An electron in a filled band is driven by a uniform force $eF$ across a gap $E_g$ into an empty band. In a model of two bands with constant velocity $v$ and constant coupling, a single isolated passage succeeds with probability exactly $e^{-S}$. Here $S=\pi\Lambda/2$ and $\Lambda=\sqrt{m_r}\,E_g^{3/2}/(\hbar eF)$, where $m_r$ is the reduced mass of the two bands. First-order perturbation theory in the band-to-band coupling gives $C_1^2e^{-S}$ instead.

**1. By what power law does first order approach its weak-field limit?**

Use the straight part of the blue curve in panel (b). Between $\Lambda=10^2$ and $10^4$ its height falls by a factor of about 20, so the exponent is $-\log 20/\log 100\approx-0.65$. The theory gives $-2/3$. The amplitude is decided near a complex wave number at which the bands meet. The region that counts there has a width proportional to $\Lambda^{-1/3}$, and the leading correction goes as the width squared.

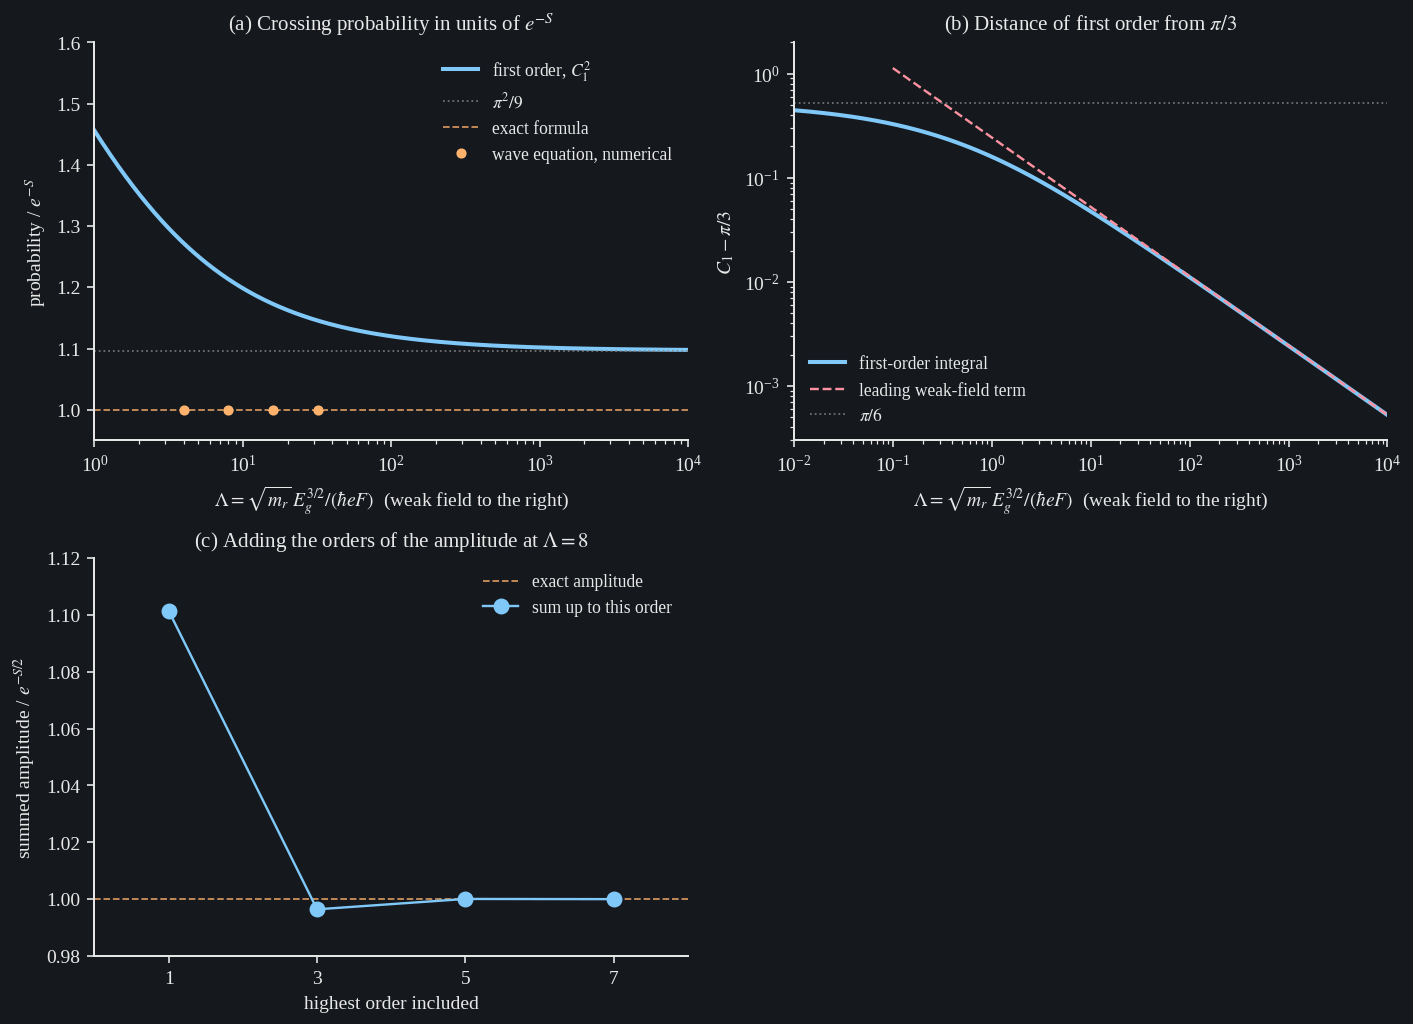

**2. Does a weak enough field make first order exact?**

Follow the blue curve in panel (a) to the right and see which horizontal line it settles on. It is the dotted one, so an excess of nearly 10% in the probability remains.

Panel (c) shows, for $\Lambda=8$, what is missing: the third-order term removes almost the whole error and slightly overshoots. Higher orders carry the same factor $e^{-S/2}$ in the amplitude as the first. Near the complex meeting point, the coupling that links successive orders tends to a form without the field in it. Weakening the field therefore makes all orders small together, but does not make the higher ones negligible beside the first. In the limit they must still add up to $1-\pi/3\approx-0.047$ in units of $e^{-S/2}$.

**3. A second material has the same $v$ but half the gap. At the same field, what happens to $C_1-\pi/3$?**

The mass changes too. In this model $m_r=E_g/(4v^2)$, so at fixed $v$

$$\Lambda\propto\frac{E_g^2}{F},\qquad C_1-\frac{\pi}{3}\propto\left(\frac{F}{E_g^2}\right)^{2/3}.$$

Halving the gap divides $\Lambda$ by 4 and should multiply the distance from the limit by $4^{2/3}\approx2.5$.

Try it with a first material at $\Lambda=32$. Panel (b) gives about 0.023 there, so the law predicts about 0.058 for the second material. Now read the blue curve at $\Lambda=8$: it lies a little lower than that. The pink dashed line shows why, since the blue curve has already begun to bend away beneath it. The power law is still a fair guide here, but it would mislead badly at $\Lambda=0.1$.

The crossing probability itself reacts far more strongly. $S$ drops from about 50 to 12.6, which raises $e^{-S}$ by some sixteen powers of ten.

**4. How rare are crossings by the time first order is close to its limit?**

Split the error of first order in panel (a) into two parts: a permanent one, from the orange line up to the dotted line, and a vanishing one, from the dotted line up to the blue curve. They are equal where the blue curve stands at $1+2\times0.097\approx1.19$. That happens just to the right of $\Lambda=10$. With $\Lambda\approx11$, $S\approx17$ and the probability is a few times $10^{-8}$.

Now ask for a tenfold smaller distance in panel (b). Starting from $\Lambda\approx11$, you have to move to about $\Lambda=400$. There $S\approx630$, and the probability is below $10^{-200}$.

The two scalings pull against each other: the correction shrinks only as $F^{2/3}$, while the crossing probability falls exponentially in $1/F$. The factor $\pi^2/9$ is thus a true limit of first-order theory, but one closely approached only where crossings have practically ceased. Wherever they are common enough to count, first order overestimates them by clearly more than that factor.